\section{The potential}

Hartree atomic units are used, and energies are converted to eV where marked. Shells are closed, so both spins have the same occupied orbitals $\psi_i$. Define
\begin{equation}
n_\sigma=\sum_i|\psi_i|^2,\qquad
\tau_\sigma=\frac12\sum_i|\nabla\psi_i|^2,\qquad
n=2n_\sigma,\qquad
w=\sqrt{\frac{2\tau_\sigma}{n_\sigma}} .
\end{equation}
The model exchange potential is sought in the form
\begin{equation}\label{eq:ansatz}
v=c\,v_{\rm BR}+d\,Cw,\qquad C=\frac1\pi\sqrt{\frac5{12}}=0.2055,
\end{equation}
with $c$ and $d$ independent of position. The choice $c=d=1$ is the Becke--Johnson potential.

The Becke--Roussel potential $v_{\rm BR}$ is built as follows. Replace the exchange hole around $\mathbf r$ by a unit charge of density $(a^3/8\pi)e^{-as}$, where $s$ is the distance from a centre that lies a distance $b$ from $\mathbf r$. Put $x=ab$. The value of this density at $\mathbf r$ and the curvature of its spherical average about $\mathbf r$ are fixed by
\begin{equation}\label{eq:match}
n_\sigma=\frac{a^3}{8\pi}e^{-x},\qquad
\frac{6Q}{n_\sigma}=a^2\Bigl(1-\frac2x\Bigr),
\end{equation}
where, with a constant $\gamma$ to be chosen below,
\begin{equation}
Q=\frac16\bigl(\nabla^2n_\sigma-2\gamma D\bigr),\qquad
D=2\tau_\sigma-\frac{|\nabla n_\sigma|^2}{4n_\sigma}.
\end{equation}
The potential of the hole at $\mathbf r$ is
\begin{equation}\label{eq:br}
v_{\rm BR}=-\frac1b\Bigl[1-\Bigl(1+\frac x2\Bigr)e^{-x}\Bigr].
\end{equation}
Eliminating $a$ from \eqref{eq:match} gives
\begin{equation}\label{eq:x}
\Bigl(1-\frac2x\Bigr)e^{2x/3}=\frac{3Q}{2\pi^{2/3}n_\sigma^{5/3}} .
\end{equation}
The left side runs from $-\infty$ to $+\infty$ on $x>0$, and its derivative $2e^{2x/3}(x^2-2x+3)/3x^2$ is positive. Hence \eqref{eq:match} has one solution at each point.

\section{The uniform gas fixes $d$}

In a gas with Fermi wave number $k_F$, $n_\sigma=k_F^3/6\pi^2$, and $w^2=3k_F^2/5$ is the mean of $k^2$ over the Fermi sphere. So
\begin{equation}
Cw=\frac{k_F}{2\pi}.
\end{equation}
The exchange energy per volume is $-3k_Fn/4\pi\propto n^{4/3}$. Its derivative with respect to $n$ is $-k_F/\pi$, and this is the value that $v$ has to keep.

Gradients vanish, so $Q=-\gamma k_F^2n_\sigma/5$ and the right side of \eqref{eq:x} is $-(3\gamma/10)(6\pi)^{2/3}$. Thus $x$ is independent of $k_F$, and \eqref{eq:br} becomes
\begin{equation}
v_{\rm BR}=-\eta\,\frac{3k_F}{2\pi},\qquad
\eta=\frac{2\pi}{3}\Bigl(\frac4{3\pi}\Bigr)^{1/3}\frac{e^{x/3}}{x}
\Bigl[1-\Bigl(1+\frac x2\Bigr)e^{-x}\Bigr].
\end{equation}
The value $\gamma=0.8$ gives $x=1.102$ and $\eta=0.9996$. The value $\gamma=0.797$ gives $\eta=1$, so that $v_{\rm BR}$ is the Slater potential of the gas, twice the exchange energy per electron. We adopt this second value.

The requirement $v=-k_F/\pi$ reads $-3\eta c/2+d/2=-1$. It is linear in $d$, with the single solution $d=3\eta c-2$. For $\eta=1$ this is the Tran--Blaha form,
\begin{equation}\label{eq:tb}
v=c\,v_{\rm BR}+(3c-2)\,Cw .
\end{equation}
No other $d$ in \eqref{eq:ansatz} keeps the gas value at a given $c$. If \eqref{eq:tb} is used with $\eta\neq1$, the gas potential is multiplied by $1+3c(\eta-1)/2$, which is 0.9990 for $\gamma=0.8$ and $c=1.6$.

Collect the terms in $c$:
\begin{equation}\label{eq:W}
v=v_{\rm BR}+Cw+(c-1)W,\qquad W=v_{\rm BR}+3Cw .
\end{equation}
The parameter $c$ adds a multiple of $W$ to the Becke--Johnson potential, and $W=0$ in the uniform gas.

\section{General statements}

\subsection*{Gap}

Take $H=-\tfrac12\nabla^2+v_{\rm ext}+v_H+v$, with the Hartree potential $v_H$ and no correlation potential. Let $E_g$ be the difference of the eigenvalues at the conduction and valence band edges, CB and VB. Each edge is nondegenerate, or degenerate through a symmetry that persists as $c$ varies. For any function $f$ write
\begin{equation}
\Delta\langle f\rangle=\langle{\rm CB}|f|{\rm CB}\rangle-\langle{\rm VB}|f|{\rm VB}\rangle .
\end{equation}
Treat $c$ as an independent parameter. At fixed $n$ and $\tau_\sigma$, $\partial H/\partial c=W$, and the Hellmann--Feynman theorem gives
\begin{equation}\label{eq:slope}
\Bigl(\frac{\partial E_g}{\partial c}\Bigr)_{n,\tau}
=\Delta\langle W\rangle=\Delta\langle v_{\rm BR}+3Cw\rangle .
\end{equation}
At fixed $n$ and $\tau_\sigma$, raising $c$ opens the gap if the conduction state sees a larger mean $W$ than the valence state.

In a self-consistent solution $n$ and $\tau_\sigma$ depend on $c$ too. Let $v_{\rm r}$ be the change of $v_H+v$ per unit $c$ that they cause. Then
\begin{equation}\label{eq:total}
\frac{dE_g}{dc}=\Delta\langle W\rangle+\Delta\langle v_{\rm r}\rangle .
\end{equation}
Both terms shift the gap at first order in the change of $c$.

\subsection*{Choice of $c$, and scaling}

Tran and Blaha define $c$ by an average over the unit cell, of volume $\Omega$:
\begin{equation}\label{eq:c}
c=A+B\sqrt g,\qquad g=\frac1\Omega\int_\Omega\frac{|\nabla n|}{n}\,d^3r,
\end{equation}
with the constants $A=-0.012$ and $B=1.023$ bohr$^{1/2}$.

Scale the orbitals uniformly, $\psi_i(\mathbf r)\to\lambda^{3/2}\psi_i(\lambda\mathbf r)$, and shrink the cell with them. The Kohn--Sham exchange potential obeys the Levy--Perdew relation $v_{x,\lambda}(\mathbf r)=\lambda v_x(\lambda\mathbf r)$.

Under this scaling $n_\sigma$ gains a factor $\lambda^3$, while $\tau_\sigma$ and $Q$ gain $\lambda^5$. By \eqref{eq:x}, $x$ is unchanged at corresponding points. So $1/b$, $v_{\rm BR}$ and $w$ each gain a factor $\lambda$, and at fixed $c$ the potential \eqref{eq:tb} obeys the relation. But $g\to\lambda g$, so \eqref{eq:c} gives
\begin{equation}\label{eq:clam}
c_\lambda-c=(c-A)\bigl(\sqrt\lambda-1\bigr),
\end{equation}
and with \eqref{eq:W}
\begin{equation}\label{eq:scale}
v_\lambda(\mathbf r)-\lambda v(\lambda\mathbf r)
=\lambda\,(c-A)\bigl(\sqrt\lambda-1\bigr)W(\lambda\mathbf r).
\end{equation}
For $g>0$ and $\lambda\ne1$, uniform scaling is broken wherever $W\neq0$.

\subsection*{Tail}

Take a finite spherical system and a fixed $c$. Suppose that one closed shell, with angular momentum $l$ and radial function $R\sim r^{\nu-1}e^{-\kappa r}$, dominates $n_\sigma$ and $\tau_\sigma$ far out, with $R'/R=-\kappa+(\nu-1)/r+o(1/r)$ and $R''/R\to\kappa^2$. Then
\begin{equation}
w=\sqrt{\Bigl(\frac{R'}{R}\Bigr)^2+\frac{l(l+1)}{r^2}}
=\kappa-\frac{\nu-1}{r}+o(1/r).
\end{equation}
Also $D/n_\sigma\to0$ and $6Q/n_\sigma\to4\kappa^2$. Since $n_\sigma\to0$, \eqref{eq:x} gives $x\to\infty$. The second condition in \eqref{eq:match} then gives $a\to2\kappa$, and the first gives $x/2\kappa r\to1$. Hence $b/r\to1$ and $v_{\rm BR}=-1/r+o(1/r)$, so that
\begin{equation}\label{eq:tail}
v=(3c-2)C\kappa-\frac{c+(3c-2)C(\nu-1)}{r}+o(1/r).
\end{equation}
The tail is a constant plus $-c/r$ from the hole term, plus a further $1/r$ term from $w$ that vanishes for $\nu=1$. An orbital of energy $\varepsilon$ that solves the radial equation in a total potential with tail $v_\infty-q/r$ has $\kappa^2=2(v_\infty-\varepsilon)$ and $\nu=q/\kappa$. For such an orbital $\nu=1$ means $q=\kappa$.

\section{A two-level model}

A gap needs two levels. Give each cell one centre, with a point charge $Z$ and two electrons. The premises are:
\begin{itemize}
\item The centres are uncoupled. Each has its own Hamiltonian, the bands are flat, and matrix elements are integrals over all space.
\item The density in the cell average $g$ is that of the cell's own centre.
\item The basis consists of one valence and one conduction function,
\begin{equation}
\phi_s=\sqrt{\frac{\kappa^3}{\pi}}\,e^{-\kappa r},\qquad
\phi_p=\sqrt{\frac{\mu^5}{\pi}}\,z\,e^{-\mu r}.
\end{equation}
\item The parameters are such that $\phi_s$ is the lower level. It holds both electrons.
\end{itemize}
The density is spherical, so $H$ does not couple the even $\phi_s$ to the odd $\phi_p$. At fixed $\kappa$ and $\mu$ these two functions are the self-consistent eigenvectors in the basis, whatever the value of $c$.

\subsection*{The potential in closed form}

From $n_\sigma=\phi_s^2$,
\begin{equation}
w=\kappa,\qquad D=0,\qquad
\frac{\nabla^2n_\sigma}{n_\sigma}=4\kappa^2\Bigl(1-\frac1{\kappa r}\Bigr),\qquad
\frac{|\nabla n|}{n}=2\kappa .
\end{equation}
Because $D=0$, $\gamma$ drops out. The conditions \eqref{eq:match} are solved by $a=2\kappa$, $x=2\kappa r$, $b=r$: the model hole is the orbital density itself. Therefore
\begin{equation}
v_{\rm BR}=-u,\qquad v_H=2u,\qquad
u(r)=\frac{1-(1+\kappa r)e^{-2\kappa r}}{r},
\end{equation}
where $u$ is the electrostatic potential of the unit charge $\phi_s^2$. By Gauss's law it falls monotonically, from $u(0)=\kappa$ to zero. The Tran--Blaha quantities are
\begin{equation}\label{eq:vmodel}
v=-c\,u+(3c-2)C\kappa,\qquad W=3C\kappa-u,\qquad g=2\kappa .
\end{equation}
The value of $g$ is independent of the size and shape of the cell.

For two electrons in one orbital the exchange energy is minus half the Hartree energy. The exact-exchange potential is thus $-v_H/2=-u$, and at $c=1$ the potential $v$ differs from it by the constant $C\kappa$. For general $c$,
\begin{equation}\label{eq:hx}
v_H+v=(2-c)\,u+(3c-2)C\kappa .
\end{equation}
At $c=1$ an electron feels the repulsion $u$ of the other electron. Raising $c$ removes the fraction $c-1$ of that repulsion.

Since $3C=0.616$ is below one, $W$ is negative at the centre and positive far out. It changes sign once, at $\kappa r=1.38$. Raising $c$ lowers the potential inside this radius and raises it outside.

\subsection*{Levels and gap}

The radial probability densities are $4\kappa^3r^2e^{-2\kappa r}$ and $\tfrac43\mu^5r^4e^{-2\mu r}$. With $\int_0^\infty r^je^{-\beta r}dr=j!/\beta^{j+1}$, the kinetic plus nuclear energies are
\begin{equation}
h_s=\frac{\kappa^2}{2}-Z\kappa,\qquad h_p=\frac{\mu^2}{2}-\frac{Z\mu}{2},
\end{equation}
and the Coulomb integrals are
\begin{equation}\label{eq:J}
\langle s|u|s\rangle=\frac{5\kappa}{8},\qquad
J=\langle p|u|p\rangle=\frac\mu2-\frac{\mu^5(\mu+3\kappa)}{2(\mu+\kappa)^5}.
\end{equation}
By \eqref{eq:hx} the levels are
\begin{align}
\varepsilon_s&=h_s+(2-c)\,\frac{5\kappa}{8}+(3c-2)C\kappa,\\
\varepsilon_p&=h_p+(2-c)\,J+(3c-2)C\kappa .
\end{align}
The constant cancels in their difference:
\begin{equation}\label{eq:gap}
E_g=h_p-h_s-(2-c)\,S,\qquad S=\frac{5\kappa}{8}-J .
\end{equation}
At fixed exponents the gap is linear in $c$, with slope $S$. The general formula \eqref{eq:slope}, evaluated with $W$ from \eqref{eq:vmodel}, gives the same:
\begin{equation}\label{eq:check}
\Delta\langle W\rangle=(3C\kappa-J)-\Bigl(3C-\frac58\Bigr)\kappa=S .
\end{equation}
There is no term of second order, because $\langle p|W|s\rangle=0$ by parity.

The sign of $S$ depends on the ratio $\mu/\kappa$. As $\mu$ grows, $\phi_p$ contracts into the region of large $u$, so $J$ rises monotonically from $0$ to $\kappa$. It passes $5\kappa/8$ at $\mu/\kappa=1.74$. At fixed exponents, raising $c$ opens the gap below this ratio and closes it above.

\subsection*{What $c$ has to supply}

The fundamental gap is the energy needed to remove an electron from one centre and add it to another. Evaluate it with single determinants and frozen orbitals. Removal costs $-(h_s+5\kappa/8)$. Addition to $\phi_p$ costs $h_p+2J-K$, where $K$ is the exchange integral of $\phi_s$ and $\phi_p$. The product $\phi_s\phi_p$ has angular momentum one, so the dipole term of the multipole expansion gives $K$:
\begin{equation}
K=\frac{32}{9}\kappa^3\mu^5\int_0^\infty\! dr\,r^4e^{-(\kappa+\mu)r}
\int_r^\infty\! dr'\,r'e^{-(\kappa+\mu)r'}
=\frac{28\,\kappa^3\mu^5}{3(\kappa+\mu)^7}.
\end{equation}
The sum of the two costs is
\begin{equation}
E_{\rm f}=E_g(c=1)+J-K .
\end{equation}
The eigenvalue gap of exact exchange falls short of $E_{\rm f}$ by $J-K$. The term $(c-1)W$ makes up this difference at
\begin{equation}\label{eq:cf}
c_{\rm f}=1+\frac{J-K}{S}.
\end{equation}
$J$, $K$ and $S$ are homogeneous of degree one in $\kappa$ and $\mu$. So $c_{\rm f}$ is a function of $\mu/\kappa$ and is unchanged by uniform scaling, whereas \eqref{eq:c} gives $c=A+B\sqrt{2\kappa}$, which changes.

\section{Letting the density respond}

Keep $\mu$ fixed and let the valence exponent adjust. Build $H$ from the exponent $\kappa$, make its expectation value stationary with respect to a trial exponent $\kappa'$, and then require $\kappa'=\kappa$.

The Coulomb integral of the two $s$ densities is symmetric in $\kappa$ and $\kappa'$ and equals $5\kappa/8$ when they coincide. Its derivative with respect to $\kappa'$ is therefore $5/16$ there. The stationarity condition is $\kappa-Z+5(2-c)/16=0$, or
\begin{equation}\label{eq:kappa}
\kappa(c)=Z-\frac5{16}(2-c),\qquad \frac{d\kappa}{dc}=\frac5{16}.
\end{equation}
Raising $c$ contracts the valence orbital.

Differentiate \eqref{eq:gap} along \eqref{eq:kappa}, using $Z-\kappa=5(2-c)/16$:
\begin{equation}\label{eq:Sr}
\frac{dE_g}{dc}=S+S_{\rm r},\qquad
S_{\rm r}=\frac5{16}(2-c)\Bigl[\frac{\mu^5(\mu+6\kappa)}{(\mu+\kappa)^6}-\frac5{16}\Bigr].
\end{equation}
Compare this with \eqref{eq:total}. From \eqref{eq:hx},
\begin{equation}
v_{\rm r}=\frac5{16}\Bigl[(2-c)\,\frac{\partial u}{\partial\kappa}+(3c-2)C\Bigr],\qquad
\frac{\partial u}{\partial\kappa}=(1+2\kappa r)e^{-2\kappa r}.
\end{equation}
The mean of $\partial u/\partial\kappa$ is $\mu^5(\mu+6\kappa)/(\mu+\kappa)^6$ in $\phi_p$ and $5/16$ in $\phi_s$. Hence $S_{\rm r}=\Delta\langle v_{\rm r}\rangle$, as \eqref{eq:total} requires.

Now close the loop with \eqref{eq:c}. Put $y=\sqrt{2\kappa}$, so that $c=A+By$. Then \eqref{eq:kappa} is the quadratic
\begin{equation}
y^2-\frac{5B}{8}\,y-\Bigl(2Z-\frac54+\frac{5A}{8}\Bigr)=0 .
\end{equation}
When the bracket is positive there is one positive root, and the self-consistent solution is
\begin{equation}\label{eq:fixed}
y_*=\frac{5B}{16}+\sqrt{\Bigl(\frac{5B}{16}\Bigr)^2+2Z-\frac54+\frac{5A}{8}},\qquad
\kappa_*=\frac{y_*^2}{2},\qquad c_*=A+By_* .
\end{equation}

\section{Numbers on the scale of LiF}

The setting is LiF, with $c$ near 1.6 taken as given. By \eqref{eq:c} this value corresponds to $g=2.48$ bohr$^{-1}$. The compiled fundamental gap of LiF is 14.2 eV (Wing 2021).

To put the model on this scale, assume an effective charge $Z=1.4$ and a conduction exponent $\mu=0.5$ bohr$^{-1}$. The results below rest on these two assumed parameters and belong to the model. Equation \eqref{eq:fixed} gives
\begin{equation}
\kappa_*=1.283\ \text{bohr}^{-1},\qquad
g=2.567\ \text{bohr}^{-1},\qquad
c_*=1.627.
\end{equation}
The Coulomb integrals are $5\kappa_*/8=21.83$ eV and $J=6.70$ eV, and the gap is $E_g=14.72$ eV.

At fixed density the levels move, per unit $c$, by
\begin{equation}
\langle s|W|s\rangle=-0.30\ \text{eV},\qquad
\langle p|W|p\rangle=14.83\ \text{eV},
\end{equation}
so $S=15.13$ eV. With the energy zero of \eqref{eq:tb}, the conduction level carries most of the change. Measured from the asymptote $(3c-2)C\kappa$, both levels fall, at the rates $5\kappa/8$ and $J$, and the valence level falls faster.

The response adds $S_{\rm r}=-0.97$ eV. The self-consistent slope is thus 14.16 eV, which is 6.4 percent below the fixed-density slope.

In the table the frozen gap is \eqref{eq:gap} with $\kappa=\kappa_*$. The relaxed gap, $S$ and $S_{\rm r}$ are evaluated at $\kappa(c)$. Energies are in eV and $\kappa$ is in bohr$^{-1}$.
\begin{center}
\begin{tabular}{cccccc}
\hline
$c$ & $\kappa(c)$ & frozen $E_g$ & relaxed $E_g$ & $S$ & $S_{\rm r}$\\
\hline
$1$ & $1.087$ & $5.23$ & $7.36$ & $11.85$ & $-2.54$\\
$3/2$ & $1.244$ & $12.80$ & $12.98$ & $14.46$ & $-1.29$\\
$1.627$ & $1.283$ & $14.72$ & $14.72$ & $15.13$ & $-0.97$\\
$2$ & $1.400$ & $20.36$ & $20.54$ & $17.09$ & $0$\\
\hline
\end{tabular}
\end{center}
Going from the Becke--Johnson value $c=1$ to $c_*$ opens the relaxed gap by 7.35 eV. The relaxed gap of the model equals the compiled gap of LiF at $c=1.59$.

At $\kappa_*$ the exchange integral is $K=0.29$ eV, and the model's own frozen-orbital fundamental gap is $E_{\rm f}=11.64$ eV. Equation \eqref{eq:cf} gives $c_{\rm f}=1.42$, smaller than $c_*$. The eigenvalue gap at $c_*$ exceeds $E_{\rm f}$ by $(c_*-c_{\rm f})S=3.08$ eV.

How far does $c$ open the gap, and how much does the response of the density matter? The figure shows the frozen and relaxed gaps against $c$ for $Z=1.4$ and $\mu=0.5$ bohr$^{-1}$: they cross at $c_*$ and stay close from $c=3/2$ to $2$, but at $c=1$ the relaxed gap is higher by 2.1 eV. The frozen line reaches the model's $E_{\rm f}$ at $c_{\rm f}=1.42$, and the relaxed curve reaches the compiled gap of LiF at $c=1.59$, both below $c_*$.

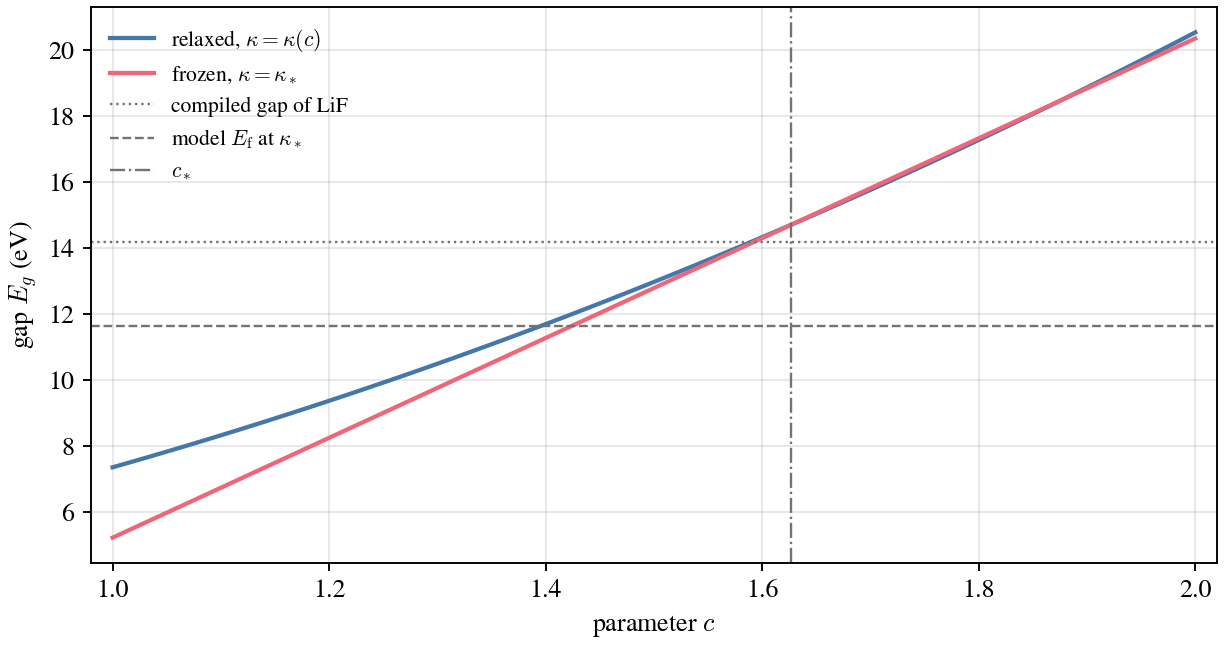

\section{Model and general statement compared}

\begin{enumerate}
\item \emph{Uniform gas.} The weight $3c-2$ makes $W$ vanish in the gas. In the model $w$ is constant, so this weight sets the asymptote of $v$ and drops out of the gap.

\item \emph{Gap slope.} The first-order formula \eqref{eq:slope} gives the whole $c$ dependence of the model at fixed exponents, by \eqref{eq:gap} and \eqref{eq:check}. The slope comes from $v_{\rm BR}$, since $\Delta\langle w\rangle=0$. A valence orbital with a varying logarithmic derivative brings in the second part of $W$: for $e^{-\alpha r^2}$, $w=2\alpha r$, and this part contributes $6C\alpha\,\Delta\langle r\rangle$. When the density responds, the slope is \eqref{eq:total}, which in the model is \eqref{eq:Sr}.

\item \emph{Scaling.} In the model, uniform scaling is $\kappa\to\lambda\kappa$, $\mu\to\lambda\mu$. The exchange part of the gap is $\Delta\langle v\rangle=cS$. The Levy--Perdew relation would turn it into $\lambda cS$, while \eqref{eq:c} turns it into $\lambda c_\lambda S$. The excess $\lambda(c_\lambda-c)S$ is the difference of the expectation values of \eqref{eq:scale}. For $\lambda=2$, \eqref{eq:clam} takes $c_*$ to $c_\lambda=2.31$, and the exchange part is 1.42 times the value that the relation requires.

\item \emph{Tail.} The basis imposes $\nu=1$, so \eqref{eq:tail} reduces to a constant and $-c/r$. The closed form \eqref{eq:vmodel} agrees:
\begin{equation}
v=(3c-2)C\kappa-\frac cr+c\Bigl(\kappa+\frac1r\Bigr)e^{-2\kappa r}.
\end{equation}
At $c_*$ the constant is 20.7 eV, and the Coulomb tail is 1.63 times the tail $-1/r$ of the exact-exchange potential $-u$. For an orbital with $\nu\neq1$ at the same $c$, the coefficient of $-1/r$ changes by $0.592\,(\nu-1)$.
\end{enumerate}